The single-Gaussian assumption in the Gay-Berne range function

The Gay-Berne potential describes two elongated molecules through a contact distance that depends on their orientation. This distance comes from the overlap of two Gaussian clouds, so it rests on the assumption that each molecule has a Gaussian profile along its axis. Dropping the assumption adds a term proportional to the fourth cumulant of that profile, which we derive and then evaluate for a three-site model of the process gas CO₂.

1. Premises and notation

Take two identical rigid molecules with axes along the unit vectors u₁ and u₂. Molecule 1 is centred at the origin and molecule 2 at X = r n, where r is the distance and n is a unit vector. Three cosines fix the arrangement:

c = u₁·u₂,  c₁ = n·u₁,  c₂ = n·u₂.

Give each molecule a density, normalised to 1, made by spreading spherical Gaussians of standard deviation s along its axis:

ρᵢ(x) = ∫ p(z) G(x − z uᵢ) dz,
G(x) = (2πs²)^(−3/2) exp[−|x|²/(2s²)].  (1)

The axial distribution p(z) is non-negative, even and normalised, and its moments are finite. Write ⟨…⟩ for an average over p, and v = ⟨z²⟩ for its variance. The density then has variance s² across the axis and s² + v along it. We define the aspect ratio κ as the ratio of the two standard deviations, and introduce a length L and an anisotropy χ:

κ² = 1 + v/s²,  L² = 2s² + v,  χ = v/L² = (κ² − 1)/(κ² + 1).  (2)

The overlap of the two molecules is

S(X) = ∫ ρ₁(x) ρ₂(x − X) d³x.  (3)

To turn an overlap into a distance, hold the three cosines fixed and pull the molecules apart. The range R is the outermost distance at which

S(R n)/S(0) = exp(−λ²).  (4)

The positive number λ selects the contour that counts as contact; a larger λ places contact farther out in the tails of the densities.

2. Where the assumption enters

Use the Fourier transform F[f](q) = ∫ f(x) exp(−iq·x) d³x. The densities are even, so Eq. (3) is a convolution, and its transform is the product of the transforms of the two densities. Each density is itself a convolution of G with p along a line. Therefore

F[S](q) = exp(−s²|q|²) P(q·u₁) P(q·u₂),  (5)

where P(t) = ∫ p(z) cos(tz) dz. Expanding the cosine and then the logarithm gives

ln P(t) = −v t²/2 + k₄t⁴/24 − k₆t⁶/720 + …,
k₄ = ⟨z⁴⟩ − 3v² = g v².  (6)

The coefficients v, k₄, k₆, … are the cumulants of p. The pure number g, the excess kurtosis, describes the shape of p and does not change when p is stretched.

Insert Eq. (6) into Eq. (5) and collect the terms quadratic in q into one matrix M:

F[S](q) = exp(−q·Mq/2) × exp{(k₄/24)[(q·u₁)⁴ + (q·u₂)⁴] − …},  (7)

M = 2s² I + v(u₁u₁ᵀ + u₂u₂ᵀ).  (8)

Here I is the 3 × 3 unit matrix, and uuᵀ is the matrix that projects onto u.

The assumption enters at Eq. (7). A Gaussian p has ln P = −vt²/2, so k₄ and the higher cumulants vanish and the second factor equals 1. Equation (1) is then a uniaxial Gaussian of aspect ratio κ. For any other p, using the single-Gaussian result amounts to keeping the variances and discarding the second factor.

3. The range function with the assumption

The inverse transform of the first factor in Eq. (7) is

S₀(X) = (2π)^(−3/2) (det M)^(−1/2) exp(−X·M⁻¹X/2).  (9)

Applying M to u₁ + u₂, u₁ − u₂ and u₁ × u₂ shows that these are its eigenvectors, with eigenvalues L²(1 + χc), L²(1 − χc) and 2s². Parallel axes follow by continuity. The product of the eigenvalues is

det M = 2s²L⁴(1 − χ²c²).

To invert M, divide the projector on each eigenvector by its eigenvalue. With |u₁ ± u₂|² = 2(1 ± c) and 2s² = L²(1 − χ), this gives

M⁻¹ = [1/(2s²)] {I − (χ/2)[(u₁ + u₂)(u₁ + u₂)ᵀ/(1 + χc) + (u₁ − u₂)(u₁ − u₂)ᵀ/(1 − χc)]}.

Equation (9) now becomes

S₀ = [4π^(3/2) s L²]⁻¹ (1 − χ²c²)^(−1/2) exp(−r²/σ²),  (10)

σ = σ₀ {1 − (χ/2)[(c₁ + c₂)²/(1 + χc) + (c₁ − c₂)²/(1 − χc)]}^(−1/2),  (11)

with σ₀ = 2s. Equation (11) is the range function of the Gay-Berne potential. Four arrangements serve as reference cases:

Side by side (c = 1, c₁ = c₂ = 0): σ = σ₀.
Crossed (c = c₁ = c₂ = 0): σ = σ₀.
T-shaped (c = 0, c₁ = 1, c₂ = 0): σ = σ₀/√(1 − χ).
End to end (c = c₁ = c₂ = 1): σ = σ₀√[(1 + χ)/(1 − χ)] = κσ₀.

By Eq. (4), the range is R = λσ. With the assumption, all contours therefore have the same shape, and the end-to-end range is κ times the side-by-side range at every λ.

4. The first correction to the overlap

Now let p be non-Gaussian, with the same variance, so that κ and M stay as they were. If p is stretched at fixed shape, k₄ scales as v², k₆ as v³ and k₄² as v⁴. At fixed r/s, the term linear in k₄ is thus of order χ², and the terms after it start at order χ³. We keep the linear term of the second factor in Eq. (7).

Multiplying a transform by (q·u)⁴ is the same as differentiating the function four times along u. Hence

S = S₀ + (k₄/24)[(u₁·∇)⁴ + (u₂·∇)⁴] S₀ + …,  (12)

where ∇ acts on X. To do the derivatives, displace X by ξuᵢ in Eq. (9). This multiplies S₀ by exp(−aᵢξ − mᵢξ²/2), with aᵢ = uᵢ·M⁻¹X and mᵢ = uᵢ·M⁻¹uᵢ. The fourth derivative of that factor at ξ = 0 is

aᵢ⁴ − 6aᵢ²mᵢ + 3mᵢ².

Each axis is half the sum or half the difference of the eigenvectors u₁ + u₂ and u₁ − u₂. Applying M⁻¹ to these parts gives aᵢ = rAᵢ/L² and mᵢ = B/L², where

A₁ = (c₁ − χc c₂)/(1 − χ²c²),
A₂ = (c₂ − χc c₁)/(1 − χ²c²),
B = (1 − χc²)/(1 − χ²c²).  (13)

Since k₄/L⁴ = gχ², the corrected overlap is S = S₀(1 + δ), with

δ(r) = (gχ²/24) Σᵢ [(r/L)⁴Aᵢ⁴ − 6(r/L)²Aᵢ²B + 3B²].  (14)

The sum runs over the two molecules. The constant term changes the overlap at zero separation, and the terms in r² and r⁴ change the way it decays.

5. The first correction to the range

Take the logarithm of Eq. (4) and keep terms linear in δ:

−R²/σ² + δ(R) − δ(0) = −λ².

Write R = λσ(1 + η). To first order, R²/σ² = λ²(1 + 2η), and δ(R) may be evaluated at λσ. The relative shift of the range is then η = [δ(λσ) − δ(0)]/(2λ²), or

η = (gχ²/48) Σᵢ [λ²(σ/L)⁴Aᵢ⁴ − 6(σ/L)²Aᵢ²B].  (15)

In the side-by-side and crossed arrangements A₁ = A₂ = 0, so η = 0. These two ranges are unchanged at higher orders too: n is perpendicular to both axes, so the dependence on r factors out of Eq. (3) as exp[−r²/(4s²)] for any p. We call this common range D = λσ₀.

In the T-shaped arrangement A₁ = B = 1, A₂ = 0 and (σ/L)² = 2, which gives

η(T) = gχ²(λ² − 3)/12.  (16)

End to end, A₁ = A₂ = B = 1/(1 + χ) and (σ/L)² = 2(1 + χ). Using χ/(1 + χ) = (1 − κ⁻²)/2, we obtain the ratio K of the end-to-end range to the side-by-side range:

K = κ[1 + (g/24)(1 − κ⁻²)²(λ² − 3)].  (17)

The range ratio now depends on the contour. For negative g, the first-order ratio exceeds κ when λ² < 3 and lies below κ when λ² > 3.

6. Size of the correction for a CO₂–CO₂ model

Represent each CO₂ molecule by three Gaussian sites, one per atom, assumed to lie on a line at z = −b, 0 and b. Give each outer site the weight w and the central site the weight 1 − 2w. Then v = 2wb² and ⟨z⁴⟩ = 2wb⁴, so

g = 1/(2w) − 3.  (18)

At fixed κ the first correction is proportional to this number, which vanishes at w = 1/6 and reaches −2 at w = 1/2.

We assume equal weights, w = 1/3, an aspect ratio κ = 2 and a site spacing b = 0.12 nm. All numbers below belong to this model and are not measured properties of CO₂. The assumed values give g = −1.5, χ = 0.60, s = 0.0566 nm and σ₀ = 0.113 nm.

For this model the overlap can also be found without expanding. Two sites a distance ℓ apart have the overlap (4πs²)^(−3/2) exp[−ℓ²/(4s²)], and there are nine pairs of sites, each with weight 1/9:

S = (1/9)(4πs²)^(−3/2) Σⱼ Σₖ exp[−|X + k b u₂ − j b u₁|²/(4s²)],  (19)

where j and k take the values −1, 0 and 1. The difference between this sum and Eq. (14) measures all the omitted orders together. At r = σ the relative changes of the overlap are:

Arrangement | σ/σ₀ | δ from Eq. (14) | S/S₀ − 1 from Eq. (19)
Side by side | 1.00 | -5.3 % | -4.0 %
Crossed | 1.00 | -13.5 % | -24.4 %
T-shaped | 1.58 | 4.5 % | 5.3 %
End to end | 2.00 | 8.8 % | 12.8 %

In each of the four cases the first correction has the sign of the full change and matches its size within a factor of two.

For the ranges, we compare Eqs. (16) and (17) with the roots of Eq. (4) obtained from the nine-term sum. At λ = 1 the T-shaped range grows by 9.0 % at first order and by 14.6 % in the sum. The end-to-end ratio, which is 2 on every contour of the single Gaussian, becomes:

λ | S/S(0) | D in nm | K from Eq. (17) | K from Eq. (19)
1 | 0.368 | 0.113 | 2.14 | 2.18
2 | 0.0183 | 0.226 | 1.93 | 1.86
3 | 1.23 × 10⁻⁴ | 0.339 | 1.58 | 1.62

At first order the end-to-end range thus grows by 7.0 % at λ = 1 and shrinks by 21.1 % at λ = 3. The sum gives 9.1 % and 18.9 % for these two changes. On all three contours Eq. (17) lies closer to the sum than the uncorrected κ does. The sum passes through K = κ at λ² = 2.55, compared with λ² = 3 at first order.

The fall of K at large λ follows from the finite length of the row of sites. End to end and for r ≥ 2b, the closest pair of sites is a distance r − 2b apart. Apart from the factor (4πs²)^(−3/2), Eq. (19) then lies between 1/9 and 1 times exp[−(r − 2b)²/(4s²)], while at r = 0 it lies between 1/3 and 1. For λ² > ln 9, Eq. (4) therefore confines the end-to-end range to

2b + 2s√(λ² − ln 9) ≤ R ≤ 2b + 2s√(λ² + ln 3).  (20)

Dividing by D = 2sλ shows that K tends to 1 as λ grows. Equation (17) instead decreases without bound, so it is an expansion in χ at fixed λ and cannot be carried to the limit of large λ.

How far into the tails does the first correction hold? The plot shows K against λ for the three-site model with κ = 2 and w = 1/3, from Eq. (17) and from the nine-term sum, together with the constant value κ of the single Gaussian. The two curves stay close from λ = 1 to λ = 3 and both fall through κ on the way, but farther out they separate: the sum decreases slowly towards 1, while the first-order ratio drops below 1 at λ = 4.1.

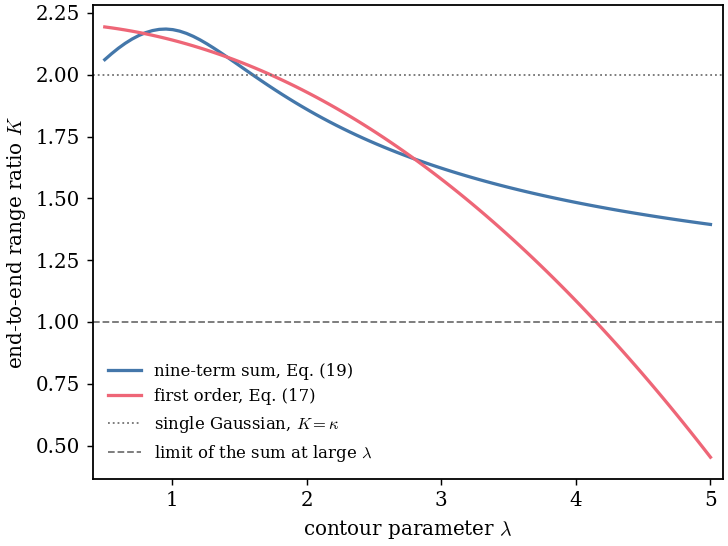

7. Consequence for the Gay-Berne potential

Take the potential in the form

U(r) = 4ε{[D/(r − R + D)]¹² − [D/(r − R + D)]⁶},  r > R − D,  (21)

with the range R as contact distance and with the well depth ε held fixed for each arrangement. The energy crosses zero at r = R and has its minimum, −ε, at r = R + (2^(1/6) − 1)D. The zero and the minimum are thus 0.122D apart.

Equation (21) depends on r through r − R, and D is unaffected by the correction. Correcting the range therefore slides the whole curve along the distance axis. The side-by-side and crossed curves stay in place, and the end-to-end curve moves by (K − κ)D.

In the CO₂ model, Eq. (17) makes this displacement 0.14D at λ = 1, -0.07D at λ = 2 and -0.42D at λ = 3, with positive values meaning outward. The first and the last are larger in magnitude than the distance from the zero to the minimum. At λ = 1, the end-to-end separation that the single Gaussian places at the bottom of the well consequently lies inside the corrected contact distance, where the energy is positive.